\section*{Second-order quasienergy and dynamic polarisability}

Electrons in an oscillating electric field have a time-dependent Hamiltonian, and for a periodic field the role of an energy level passes to a quasienergy. We derive the quasienergy shift of a bound level to second order in the field amplitude and show that its coefficient is the dynamic polarisability. A sum rule then gives the high-frequency form of the shift. Finally we evaluate the shift for a hydrogen atom in an infrared laser beam.

\subsection*{Premises}

We use SI units, with $e>0$ the elementary charge and $m$ the electron mass.

\begin{enumerate}
\item The system consists of $N$ nonrelativistic electrons with the Hamiltonian
\begin{equation}
H_0=\sum_{i=1}^{N}\frac{\mathbf p_i^2}{2m}+U(\mathbf r_1,\dots,\mathbf r_N),
\qquad H_0|k\rangle=E_k|k\rangle .
\label{eq:H0}
\end{equation}
The potential $U$ is a function of the positions, the nuclei are fixed, and the spin state is held fixed. The states $|k\rangle$ are orthonormal and complete. A sum over $k$ includes the integral over any continuum.

\item The field is classical, uniform over the system and linearly polarised along $z$, with amplitude $\mathcal E_0$ and angular frequency $\omega>0$. It couples to the dipole moment $d$:
\begin{equation}
H(t)=H_0+V(t),\qquad V(t)=-d\,\mathcal E_0\cos\omega t,\qquad d=-e\sum_{i=1}^{N}z_i .
\label{eq:V}
\end{equation}

\item The state of interest, $|a\rangle$, is bound and nondegenerate. We write $\omega_{ka}=(E_k-E_a)/\hbar$ and $d_{ka}=\langle k|d|a\rangle$, and call a transition coupled if $d_{ka}\neq0$. The drive is off resonance: $\omega$ keeps a finite distance from $|\omega_{ka}|$ for every coupled transition, including those into the continuum. There is also no two-photon resonance: $2\omega$ keeps a finite distance from $|\omega_{ka}|$ for every state $|k\rangle$ reached in two dipole steps, that is, with $d_{kk'}d_{k'a}\neq0$ for some $k'$.

\item The state and its quasienergy are expanded as formal power series in $\mathcal E_0$. The shift $\delta\varepsilon_a$ means the term of order $\mathcal E_0^2$ in that series.
\end{enumerate}

\subsection*{Step 1: From periodic driving to an eigenvalue problem}

The Hamiltonian has the period $T=2\pi/\omega$. Suppose that a solution $|\Psi(t)\rangle$ of the Schr\"odinger equation starts in an eigenvector of the propagator over one period. That propagator is unitary, so the eigenvalue can be written $\exp(-i\varepsilon T/\hbar)$ with real $\varepsilon$. By Floquet's theorem the solution then has the form
\begin{equation}
|\Psi(t)\rangle=\exp(-i\varepsilon t/\hbar)\,|u(t)\rangle,
\qquad |u(t+T)\rangle=|u(t)\rangle .
\label{eq:floquet}
\end{equation}
The number $\varepsilon$ is the quasienergy. Inserting \eqref{eq:floquet} into $i\hbar\,\partial_t|\Psi\rangle=H|\Psi\rangle$ and cancelling the exponential gives
\begin{equation}
K|u\rangle=\varepsilon|u\rangle,\qquad K=H(t)-i\hbar\,\partial_t .
\label{eq:K}
\end{equation}
For any integer $q$, the periodic function $\exp(iq\omega t)|u\rangle$ with quasienergy $\varepsilon+q\hbar\omega$ describes the same $|\Psi\rangle$. A quasienergy is therefore defined up to a multiple of $\hbar\omega$. We choose the branch that equals $E_a$ at zero field.

\subsection*{Step 2: Sambe space}

Sambe space is the space of $T$-periodic state vectors, with a scalar product that includes an average over one cycle:
\begin{equation}
\langle\!\langle u|v\rangle\!\rangle=\frac1T\int_0^T\langle u(t)|v(t)\rangle\,dt .
\label{eq:scalar}
\end{equation}
The operator $K$ is Hermitian in this product, because the boundary terms from integrating $\partial_t$ by parts cancel for periodic functions.

Split $K=K_0+\mathcal E_0W$, with $K_0=H_0-i\hbar\,\partial_t$ and $W=-d\cos\omega t$. Fourier expansion in time supplies an orthonormal basis, labelled by a state $k$ and an integer harmonic index $n$:
\begin{equation}
|k,n\rangle\!\rangle=\exp(in\omega t)\,|k\rangle,
\qquad K_0|k,n\rangle\!\rangle=(E_k+n\hbar\omega)\,|k,n\rangle\!\rangle .
\label{eq:basis}
\end{equation}
The cosine is half the sum of $\exp(i\omega t)$ and $\exp(-i\omega t)$, so the average in \eqref{eq:scalar} gives
\begin{equation}
\langle\!\langle k,n|W|k',n'\rangle\!\rangle
=-\tfrac12\,d_{kk'}\left(\delta_{n,n'+1}+\delta_{n,n'-1}\right).
\label{eq:W}
\end{equation}
Each action of the field raises or lowers the harmonic index by one.

\subsection*{Step 3: Perturbation theory to second order}

Expand about the unperturbed vector $|a,0\rangle\!\rangle$:
\begin{align}
\varepsilon&=E_a+\mathcal E_0\,\varepsilon_1+\mathcal E_0^2\,\varepsilon_2+\cdots,\\
|u\rangle\!\rangle&=|a,0\rangle\!\rangle+\mathcal E_0|u_1\rangle\!\rangle+\mathcal E_0^2|u_2\rangle\!\rangle+\cdots .
\end{align}
We fix the normalisation and phase by requiring each correction to be orthogonal to $|a,0\rangle\!\rangle$. Collecting the first and second powers of $\mathcal E_0$ in \eqref{eq:K} gives
\begin{align}
(K_0-E_a)|u_1\rangle\!\rangle&=(\varepsilon_1-W)|a,0\rangle\!\rangle,
\label{eq:order1}\\
(K_0-E_a)|u_2\rangle\!\rangle&=(\varepsilon_1-W)|u_1\rangle\!\rangle+\varepsilon_2|a,0\rangle\!\rangle .
\label{eq:order2}
\end{align}
Project both equations on $\langle\!\langle a,0|$. The left sides vanish by \eqref{eq:basis}, leaving
\begin{equation}
\varepsilon_1=\langle\!\langle a,0|W|a,0\rangle\!\rangle=0,
\qquad \varepsilon_2=\langle\!\langle a,0|W|u_1\rangle\!\rangle .
\label{eq:eps12}
\end{equation}
The first-order shift is zero even for a state with a permanent dipole moment $d_{aa}$, since \eqref{eq:W} has no element between equal harmonic indices.

To find $|u_1\rangle\!\rangle$, project \eqref{eq:order1} on $\langle\!\langle k,n|$ and write $c_{k,n}=\langle\!\langle k,n|u_1\rangle\!\rangle$:
\begin{equation}
\hbar(\omega_{ka}+n\omega)\,c_{k,n}=\tfrac12\,d_{ka}\left(\delta_{n,1}+\delta_{n,-1}\right).
\end{equation}
Wherever the right side is nonzero, premise 3 allows the division, and
\begin{equation}
c_{k,\pm1}=\frac{d_{ka}}{2\hbar(\omega_{ka}\pm\omega)} .
\label{eq:c}
\end{equation}
We set the remaining components to zero. They do not enter $\varepsilon_2$, because $W$ does not connect them to $|a,0\rangle\!\rangle$. The vector $W|u_1\rangle\!\rangle$ then has components only along $|k,n\rangle\!\rangle$ with $n=0,\pm2$ and $|k\rangle$ reached in two dipole steps. On these, apart from $|a,0\rangle\!\rangle$, the operator $K_0-E_a$ is nonzero by premise 3, so \eqref{eq:order2} can be solved for $|u_2\rangle\!\rangle$. Inserting \eqref{eq:c} into \eqref{eq:eps12}, with $d_{ak}=d_{ka}^*$, gives
\begin{equation}
\varepsilon_2=-\frac12\sum_k d_{ak}\,(c_{k,1}+c_{k,-1})
=-\frac1{4\hbar}\sum_k|d_{ka}|^2\left(\frac1{\omega_{ka}+\omega}+\frac1{\omega_{ka}-\omega}\right).
\label{eq:eps2}
\end{equation}
For $k=a$ the two fractions are $1/\omega$ and $-1/\omega$, which cancel. For the other states we put them over a common denominator and obtain the central result:
\begin{equation}
\boxed{\;\delta\varepsilon_a=-\frac14\,\alpha(\omega)\,\mathcal E_0^2,
\qquad
\alpha(\omega)=\sum_{k\neq a}\frac{2\,\omega_{ka}\,|d_{ka}|^2}{\hbar\,(\omega_{ka}^2-\omega^2)}\;}
\label{eq:result}
\end{equation}
For a ground state driven below its lowest coupled transition, every nonzero term of $\alpha$ is positive, so the level moves down.

\subsection*{Step 4: The coefficient is the polarisability}

The dynamic polarisability is defined as the induced dipole moment per unit field at the drive frequency. To first order the periodic state is
\begin{equation}
|u(t)\rangle=|a\rangle+\mathcal E_0\sum_k\left[c_{k,1}\exp(i\omega t)+c_{k,-1}\exp(-i\omega t)\right]|k\rangle .
\end{equation}
The correction along $|a\rangle$ has the coefficient $i\mathcal E_0d_{aa}\sin(\omega t)/(\hbar\omega)$. It is imaginary, so the norm remains one to this order. The products $d_{ak}c_{k,\pm1}$ are real by \eqref{eq:c}, and the expectation value of the dipole moment to first order is
\begin{equation}
\langle u(t)|d|u(t)\rangle
=d_{aa}+2\mathcal E_0\cos\omega t\sum_k d_{ak}(c_{k,1}+c_{k,-1})
=d_{aa}+\alpha(\omega)\,\mathcal E_0\cos\omega t .
\end{equation}
Hence $\alpha(\omega)$ is the dynamic polarisability. The shift \eqref{eq:result} equals $-\tfrac12$ times the cycle average of the induced dipole multiplied by the field. The average of $\cos^2\omega t$ supplies the second factor of $\tfrac12$.

\subsection*{Step 5: The Thomas--Reiche--Kuhn sum rule}

Let $Z=\sum_i z_i$ and $P=\sum_i p_{z,i}$, so that $d=-eZ$ and $[Z,P]=i\hbar N$. The potential in \eqref{eq:H0} commutes with $Z$, and therefore
\begin{equation}
[H_0,Z]=-\frac{i\hbar}{m}P,\qquad [Z,[H_0,Z]]=\frac{N\hbar^2}{m}.
\end{equation}
Written out, the double commutator is $2ZH_0Z-Z^2H_0-H_0Z^2$. Taking its expectation value in $|a\rangle$ and inserting the complete set $|k\rangle$ gives $2\sum_k\hbar\omega_{ka}|Z_{ka}|^2$. Equating the two expressions yields the sum rule for the dimensionless oscillator strengths $f_k$:
\begin{equation}
f_k=\frac{2m\,\omega_{ka}|d_{ka}|^2}{\hbar e^2},\qquad \sum_k f_k=N .
\label{eq:trk}
\end{equation}
In terms of these, the polarisability is
\begin{equation}
\alpha(\omega)=\frac{e^2}{m}\sum_k\frac{f_k}{\omega_{ka}^2-\omega^2}.
\label{eq:alphaf}
\end{equation}

\subsection*{Step 6: High frequencies}

Apply the identity
\begin{equation}
\frac1{\omega_{ka}^2-\omega^2}=-\frac1{\omega^2}\left(1+\frac{\omega_{ka}^2}{\omega^2-\omega_{ka}^2}\right)
\end{equation}
to each term of \eqref{eq:alphaf}. The sum rule \eqref{eq:trk} evaluates the first part, and \eqref{eq:result} becomes
\begin{equation}
\delta\varepsilon_a=U_p\,[N+R(\omega)],\qquad
U_p=\frac{e^2\mathcal E_0^2}{4m\omega^2},\qquad
R(\omega)=\sum_k\frac{f_k\,\omega_{ka}^2}{\omega^2-\omega_{ka}^2}.
\label{eq:Up}
\end{equation}
The quantity $U_p$ is the ponderomotive energy. A free classical electron without drift has the velocity $-(e\mathcal E_0/m\omega)\sin\omega t$ in this field, and its cycle-averaged kinetic energy is $U_p$.

Now let $|a\rangle$ be the ground state, so that $f_k\geq0$, and suppose that all coupled transitions satisfy $\omega_{ka}\leq\Omega<\omega$ for some frequency $\Omega$. The factor multiplying $f_k$ in $R$ increases with $\omega_{ka}$ in this range, which gives
\begin{equation}
0\leq R(\omega)\leq\frac{N\Omega^2}{\omega^2-\Omega^2}.
\end{equation}
Thus $R$ tends to zero as $\omega/\Omega$ grows, and
\begin{equation}
\alpha(\omega)\simeq-\frac{Ne^2}{m\omega^2},\qquad
\delta\varepsilon_a\simeq+N\,\frac{e^2\mathcal E_0^2}{4m\omega^2}
\qquad(\omega\gg\Omega).
\label{eq:high}
\end{equation}
The level moves up by $U_p$ per electron, independently of the binding potential. One electron in a parabolic well of frequency $\Omega$ meets the premise: its ground state has a single coupled transition, with $f=1$, and $R$ equals the upper bound.

If the coupled transitions include a continuum extending to arbitrarily high frequency, a large real $\omega$ violates premise 3. Equation~\eqref{eq:alphaf} still defines $\alpha$ at complex frequencies $\omega=|\omega|\exp(i\varphi)$, with fixed $0<\varphi<\pi/4$. There $|\omega^2-\omega_{ka}^2|\geq\omega_{ka}^2\sin2\varphi$, so each term of $R$ is bounded in modulus by $f_k/\sin2\varphi$. These bounds have a finite sum, and each term tends to zero as $|\omega|\to\infty$. By dominated convergence $R\to0$, and the form of $\alpha$ in \eqref{eq:high} holds along such a ray.

\subsection*{Step 7: The sum for the hydrogen ground state}

For hydrogen we measure lengths in Bohr radii $a_0$ and energies in hartrees, $E_h=\hbar^2/(ma_0^2)$. Define
\begin{equation}
w=\frac{\hbar\omega}{E_h},\qquad
\Delta_k=\frac{\hbar\omega_{ka}}{E_h},\qquad
\alpha=\frac{e^2a_0^2}{E_h}\,\tilde\alpha,\qquad
\tilde\alpha=\sum_{k\neq a}\frac{2\Delta_k|z_{ka}|^2}{\Delta_k^2-w^2}.
\label{eq:au}
\end{equation}
The $1s$ wave function $\psi$ and the Hamiltonian $\hat h$ measured from the $1s$ level are
\begin{equation}
\psi=\frac{\exp(-r)}{\sqrt\pi},\qquad
\hat h=-\frac12\nabla^2-\frac1r+\frac12,\qquad \hat h\psi=0 .
\end{equation}
The function $z\psi=r\cos\theta\,\psi$ has angular momentum $l=1$, so the coupled states are $p$ states. The lowest is $2p$, at energy $-\tfrac18$, and no excited state lies lower. Hence $\Delta_k\geq\tfrac38$ for all $k\neq a$. Both $w$ and $2w$ stay below this gap for $0<w<\tfrac3{16}$, so premise 3 holds in that range.

Introduce the moments $M_s=\sum_{k\neq a}|z_{ka}|^2/\Delta_k^s$ and split each term of \eqref{eq:au} by
\begin{equation}
\frac{\Delta_k}{\Delta_k^2-w^2}=\frac1{\Delta_k}+\frac{w^2}{\Delta_k^3}\,\frac1{1-w^2/\Delta_k^2}.
\end{equation}
The last factor lies between 1 and its value at $\Delta_k=\tfrac38$. Summing over $k$ therefore brackets the polarisability:
\begin{equation}
2M_1+2M_3w^2\;\leq\;\tilde\alpha\;\leq\;2M_1+\frac{2M_3w^2}{1-(8w/3)^2}.
\label{eq:bounds}
\end{equation}

The two moments, with their continuum parts, follow from two differential equations. Put $\chi_0=z\psi$, and let $\chi_1$ and $\chi_2$ be the normalisable $l=1$ solutions of
\begin{equation}
\hat h\chi_1=\chi_0,\qquad \hat h\chi_2=\chi_1 .
\label{eq:chain}
\end{equation}
They are unique because the spectrum of $\hat h$ for $l=1$ starts at $\tfrac38$. Projection on $\langle k|$ gives $\langle k|\chi_j\rangle=z_{ka}/\Delta_k^j$, and completeness then gives $\langle\chi_i|\chi_j\rangle=M_{i+j}$.

Since $\hat h\psi=0$ and $\partial_r\psi=-\psi$, the product rule gives $\hat h(G\psi)=\psi\,(-\tfrac12\nabla^2G+\partial_rG)$ for a function $G$. For $G=r^p\cos\theta$ this reads
\begin{equation}
\hat h\,(r^p\cos\theta\,\psi)=\left[p\,r^{p-1}-\tfrac12(p+2)(p-1)\,r^{p-2}\right]\cos\theta\,\psi .
\end{equation}
Thus $\hat h$ sends the radial factors $r$, $r^2$ and $r^3$ to $1$, $2r-2$ and $3r^2-5r$. Write $\chi_j=g_j(r)\cos\theta\,\psi$ and match powers of $r$ in \eqref{eq:chain}, starting from the highest:
\begin{equation}
g_0=r,\qquad g_1=\frac{r^2}{2}+r,\qquad g_2=\frac{r^3}{6}+\frac{11r^2}{12}+\frac{11r}{6}.
\end{equation}
The angular integral of $\cos^2\theta$ is $4\pi/3$. A power $r^p$ in the product $g_ig_j$ therefore contributes to $\langle\chi_i|\chi_j\rangle$ the amount
\begin{equation}
J_p=\frac43\int_0^\infty r^{p+2}\exp(-2r)\,dr=\frac{(p+2)!}{3\cdot2^{\,p+1}} .
\end{equation}
Multiplying out $g_0g_1$ and $g_1g_2$ gives
\begin{align}
M_1&=\tfrac12J_3+J_2=\tfrac94,\\
M_3&=\tfrac1{12}J_5+\tfrac58J_4+\tfrac{11}{6}(J_3+J_2)=13.2917.
\end{align}
As $w\to0$ the bounds \eqref{eq:bounds} coincide, and the static polarisability is $\tilde\alpha(0)=2M_1=\tfrac92$.

\subsection*{Numerical illustration: hydrogen $1s$ at $1064$ nm}

Consider a ground-state hydrogen atom in a hydrogen process plasma, modelled as an isolated atom with a fixed nucleus. It lies in a linearly polarised plane wave of vacuum wavelength $\lambda=1064$ nm and cycle-averaged intensity $I=10^{10}\ \mathrm{W/cm^2}$.

The photon energy is $\hbar\omega=2\pi\hbar c/\lambda=1.165$ eV, so $w=0.04282$. This is below $\tfrac3{16}$, which corresponds to half the $1s$--$2p$ spacing of $10.2$ eV, so premise 3 is met. Equation~\eqref{eq:bounds} gives
\begin{equation}
4.54875\leq\tilde\alpha\leq4.54939.
\end{equation}
We take the midpoint, $\tilde\alpha=4.549$, which the bracket fixes to within $0.007$ per cent. It exceeds the static value by $1.1$ per cent. In SI units, by \eqref{eq:au}, $\alpha=7.50 \times 10^{-41}\ \mathrm{C\,m^2/V}$.

How tightly do the two moments fix the polarisability at other frequencies? The plot shows the bounds \eqref{eq:bounds} for the $1s$ state over the range $0<w<\tfrac3{16}$: both rise from the static value $\tfrac92$, at first as $w^2$, and are indistinguishable at the laser frequency $w=0.04282$. Their gap opens as $w^4$ to leading order, and at the end of the range they still confine $\tilde\alpha$ between 5.43 and 5.75.

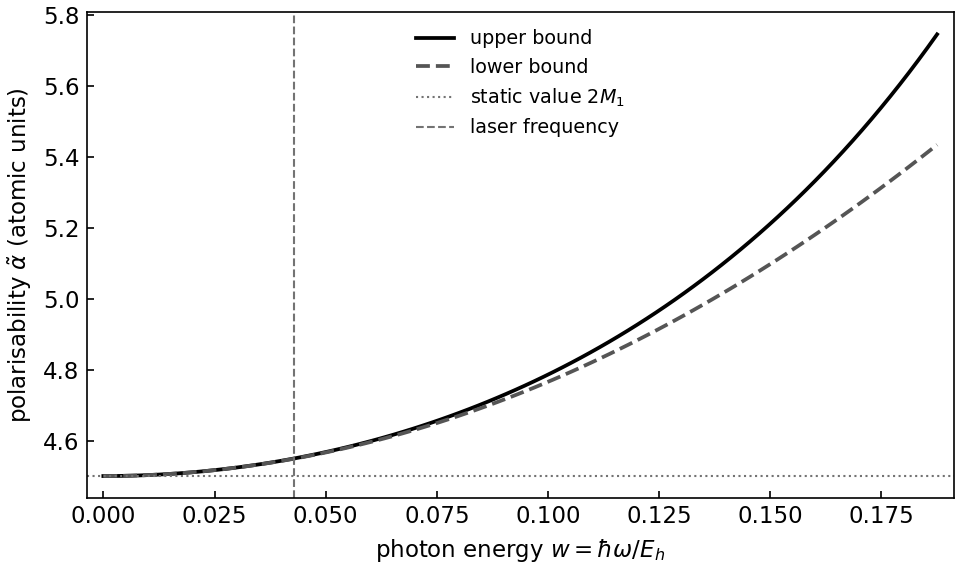

The plane-wave relation $I=\tfrac12\epsilon_0c\,\mathcal E_0^2$, with $\epsilon_0$ the vacuum permittivity and $c$ the speed of light, gives the amplitude $\mathcal E_0=2.74 \times 10^{8}\ \mathrm{V/m}$. The second-order quasienergy shift \eqref{eq:result} is then
\begin{equation}
\delta\varepsilon_{1s}=-\frac14\,\alpha\,\mathcal E_0^2=-\frac{\alpha I}{2\epsilon_0c}=-8.82 \times 10^{-6}\ \mathrm{eV}.
\end{equation}
In the same beam the ponderomotive energy \eqref{eq:Up} is $U_p=1.06$ meV, and
\begin{equation}
\frac{\delta\varepsilon_{1s}}{U_p}=-w^2\tilde\alpha=-0.00834.
\end{equation}
The drive lies below every coupled transition, so the $1s$ level moves down in proportion to the intensity, by less than one hundredth of the ponderomotive energy of a free electron.